# Sanders–Walton effective conductivity: exchange time from three rod lengths

## Result

Heat flows along a rod of yttrium iron garnet (YIG) of length $\ell$. Phonons and magnons have temperatures $T_p$, $T_m$, conductivities $\kappa_p$, $\kappa_m$ and heat capacities per volume $C_p$, $C_m$. A spatially uniform difference $T_p-T_m$ decays with the time constant $\tau_{mp}$. The premises are:

- all coefficients are constant along the rod and the same for every length;
- the sides are insulated, and heat enters and leaves through the phonons only;
- the thermometers at the two ends read $T_p$.

For a steady heat flux $q$ (power per cross-section) and an end-to-end drop $\Delta$ of $T_p$, the effective conductivity $\kappa_{\rm eff}=q\ell/\Delta$ is

$$\kappa_{\rm eff}=\frac{\kappa_p+\kappa_m}{1+\dfrac{\kappa_m}{\kappa_p}\,\dfrac{\tanh(A\ell/2)}{A\ell/2}},\qquad A^2=\frac{C^*}{\tau_{mp}}\left(\frac1{\kappa_p}+\frac1{\kappa_m}\right),\qquad C^*=\frac{C_pC_m}{C_p+C_m}.$$

It tends to $\kappa_p$ for $A\ell\to0$ and to $\kappa_p+\kappa_m$ for $A\ell\to\infty$.

**Inversion.** Let $\Delta_1,\Delta_2,\Delta_4$ be the drops over rods of lengths $L$, $2L$, $4L$ at the same $q$. Put

$$\rho=\frac{2\Delta_2-\Delta_4}{2\Delta_1-\Delta_2},\qquad t=\sqrt{\sqrt{8+8/\rho}-3},\qquad u=\operatorname{artanh}t,$$

$$\beta=(2\Delta_1-\Delta_2)\,\frac{1+t^2}{2t^3},\qquad \alpha=\Delta_1-\beta t .$$

If $1<\rho<8$ and $\alpha,\beta>0$, the parameters follow as

$$\kappa_p=\frac{qL}{\alpha+\beta u},\qquad \kappa_m=\frac{qL}{\alpha}-\kappa_p,\qquad A=\frac{2u}{L},\qquad \tau_{mp}=\frac{C^*L(\alpha+\beta u)^2}{4q\beta u^3}.$$

## Problem

The following values are made for this exercise and rounded as data are. Three YIG rods of equal cross-section are held at a mean temperature of 2 K and carry a flux $q$ = 50 W/m². The heat capacities are $C_p$ = 16 J/(m³ K) and $C_m$ = 9 J/(m³ K).

| Length (mm) | Drop $\Delta$ (mK) | $q\ell/\Delta$ (W/(m K)) |
|---|---|---|
| 2 | 30.16 | 3.316 |
| 4 | 52.84 | 3.785 |
| 8 | 93.30 | 4.287 |

Each drop has an independent standard error $\sigma$ = 0.02 mK, rounding included. The flux, lengths and heat capacities are taken as free of error. Find $\kappa_p$, $\kappa_m$, $A$ and $\tau_{mp}$ with their standard errors.

## Solution

The data give $\rho$ = 1.655, which lies between 1 and 8. Then $t$ = 0.7632, $u$ = 1.004, $\beta$ = 13.32 mK and $\alpha$ = 20.00 mK. The inversion formulas and the error propagation proved below yield:

| Parameter | Value | Standard error | Relative error (%) |
|---|---|---|---|
| $\kappa_p$ (W/(m K)) | 2.997 | 0.006 | 0.20 |
| $\kappa_m$ (W/(m K)) | 2.003 | 0.005 | 0.24 |
| $A$ (1/mm) | 1.004 | 0.009 | 0.86 |
| $\tau_{mp}$ (s) | 4.76 × 10⁻⁶ | 8.0 × 10⁻⁸ | 1.7 |

The relative error of $\tau_{mp}$ is more than five times that of either conductivity.

Rod length $\ell$ is varied in the plot of $\kappa_{\rm eff}$, with $\kappa_p$ = 2.997 W/(m K), $\kappa_m$ = 2.003 W/(m K) and $A$ = 1.004 mm⁻¹ held fixed. The curve rises from $\kappa_p$ for short rods towards $\kappa_p+\kappa_m$ for long ones. The three rods, through whose data it passes by construction, lie in the crossover between these limits.

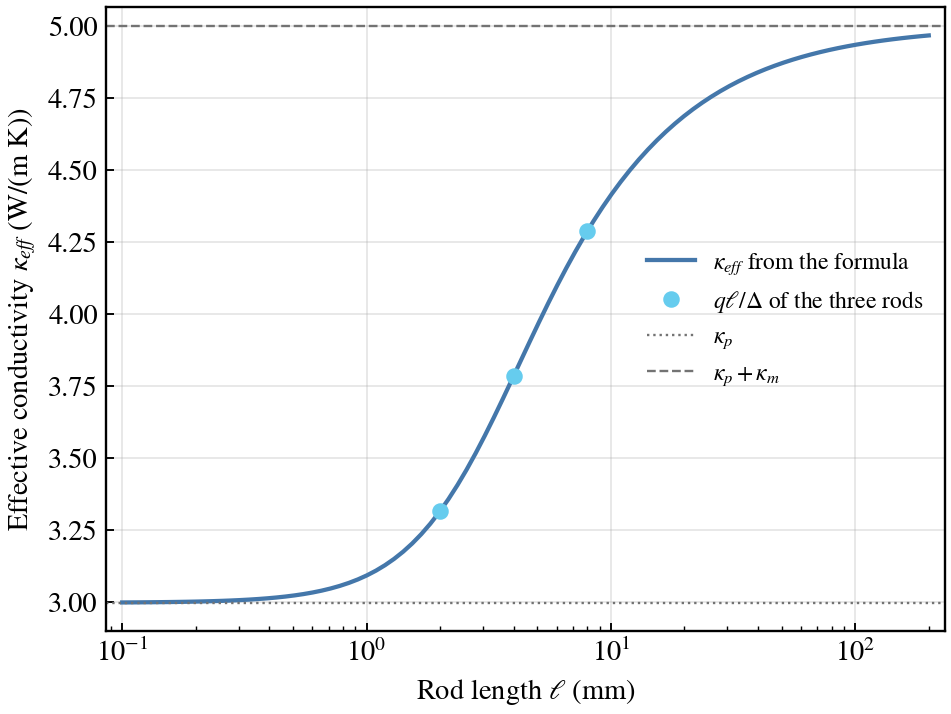

## Proof of the effective conductivity

Let $g(T_p-T_m)$ be the power per volume passing from phonons to magnons. Without gradients, $C_p\dot T_p=-g(T_p-T_m)$ and $C_m\dot T_m=g(T_p-T_m)$. The difference therefore decays at the rate $g(1/C_p+1/C_m)=1/\tau_{mp}$, so $g=C^*/\tau_{mp}$.

In the steady state, with $-\ell/2\le x\le\ell/2$ and primes for $d/dx$,

$$\kappa_pT_p''=g(T_p-T_m),\qquad \kappa_mT_m''=-g(T_p-T_m).$$

Dividing by the conductivities and subtracting gives $\theta''=A^2\theta$ for $\theta=T_p-T_m$. Adding the two equations shows that the total flux is constant:

$$\kappa_pT_p'+\kappa_mT_m'=-q.$$

At both ends $T_m'=0$ and $\kappa_pT_p'=-q$, hence $\theta'(\pm\ell/2)=-q/\kappa_p$. Equal slopes at the two ends exclude the $\cosh(Ax)$ part of $\theta$, which leaves

$$\theta=-\frac{q}{\kappa_pA}\,\frac{\sinh(Ax)}{\cosh(A\ell/2)}.$$

Integrate the total flux, with temperatures counted from a level that makes the constant zero, and insert $T_m=T_p-\theta$:

$$(\kappa_p+\kappa_m)T_p=-qx+\kappa_m\theta.$$

The drop $\Delta=T_p(-\ell/2)-T_p(\ell/2)$ is then

$$\Delta=\frac{q\ell}{\kappa_p+\kappa_m}\left[1+\frac{\kappa_m}{\kappa_p}\,\frac{\tanh(A\ell/2)}{A\ell/2}\right],$$

and $q\ell/\Delta$ is the stated formula. Its limits follow from $\tanh(w)/w\to1$ for $w\to0$ and $\tanh(w)/w\to0$ for $w\to\infty$.

## Proof of the inversion

For $\ell=nL$ the drop reads

$$\Delta_n=n\alpha+\beta\tanh(nu),\qquad \alpha=\frac{qL}{\kappa_p+\kappa_m},\qquad \beta u=\alpha\,\frac{\kappa_m}{\kappa_p},\qquad u=\frac{AL}{2}.$$

The combinations $2\Delta_1-\Delta_2$ and $2\Delta_2-\Delta_4$ are free of $\alpha$. With $t=\tanh u$ and $s=\tanh 2u=2t/(1+t^2)$,

$$2\Delta_1-\Delta_2=\frac{2\beta t^3}{1+t^2},\qquad 2\Delta_2-\Delta_4=\frac{2\beta s^3}{1+s^2}.$$

Their ratio is

$$\rho=\frac{8}{(1+t^2)^2(1+s^2)}=\frac{8}{(1+t^2)^2+4t^2}=\frac{8}{1+6t^2+t^4}.$$

As $t$ rises from 0 to 1, $\rho$ falls steadily from 8 to 1, so each $\rho$ between these limits fixes one $t$. Solving the quadratic equation for $t^2$ gives $t^2=\sqrt{8+8/\rho}-3$. The first combination then gives $\beta$, and $\Delta_1$ gives $\alpha$.

Since $\alpha+\beta u=\alpha(\kappa_p+\kappa_m)/\kappa_p=qL/\kappa_p$, the formula for $\kappa_p$ holds, and $\kappa_m$ is the rest of $qL/\alpha$. Finally,

$$\frac1{\kappa_p}+\frac1{\kappa_m}=\frac{(\alpha+\beta u)^2}{qL\beta u},$$

and $\tau_{mp}=C^*(1/\kappa_p+1/\kappa_m)/A^2$ with $A=2u/L$ gives the stated time.

## Propagation of errors

To first order, errors of the drops and of the auxiliary parameters are related by

$$d\Delta_n=n\,d\alpha+\tanh(nu)\,d\beta+n\beta\,\operatorname{sech}^2(nu)\,du,\qquad n=1,2,4.$$

Let $M$ be the matrix of these coefficients, with one row for each $n$. For the present data its determinant is nonzero, so $(d\alpha,d\beta,du)^T=M^{-1}(d\Delta_1,d\Delta_2,d\Delta_4)^T$.

Write $S=\alpha+\beta u$, so that $dS=d\alpha+u\,d\beta+\beta\,du$. Logarithmic differentiation of the inversion formulas, with $\kappa_m=qL\beta u/(\alpha S)$, gives

$$\frac{d\kappa_p}{\kappa_p}=-\frac{dS}{S},\qquad \frac{d\kappa_m}{\kappa_m}=\frac{d\beta}{\beta}+\frac{du}{u}-\frac{d\alpha}{\alpha}-\frac{dS}{S},$$

$$\frac{dA}{A}=\frac{du}{u},\qquad \frac{d\tau_{mp}}{\tau_{mp}}=\frac{2\,dS}{S}-\frac{d\beta}{\beta}-\frac{3\,du}{u}.$$

Collect the coefficients of $(d\alpha,d\beta,du)$ in each expression as a row $G_j$. The relative error of parameter $j$ is then $G_jM^{-1}$ applied to the errors of the drops. These are independent with equal variance, so the relative standard error is

$$r_j=\sigma\,\sqrt{G_jM^{-1}(G_jM^{-1})^T}.$$

For $\tau_{mp}$ the row $G_jM^{-1}$ is (−0.587, 0.584, −0.130) per mK. Errors of $\Delta_1$ and $\Delta_2$ with the same sign therefore partly cancel, and errors with opposite signs add.

If the common flux $q$ also had a small relative error $\varepsilon$, the inversion formulas show that $\kappa_p$ and $\kappa_m$ would shift by the relative amount $\varepsilon$ and $\tau_{mp}$ by $-\varepsilon$ to first order, while $A$ would stay unchanged. A relative error of $C^*$ passes unchanged into $\tau_{mp}$.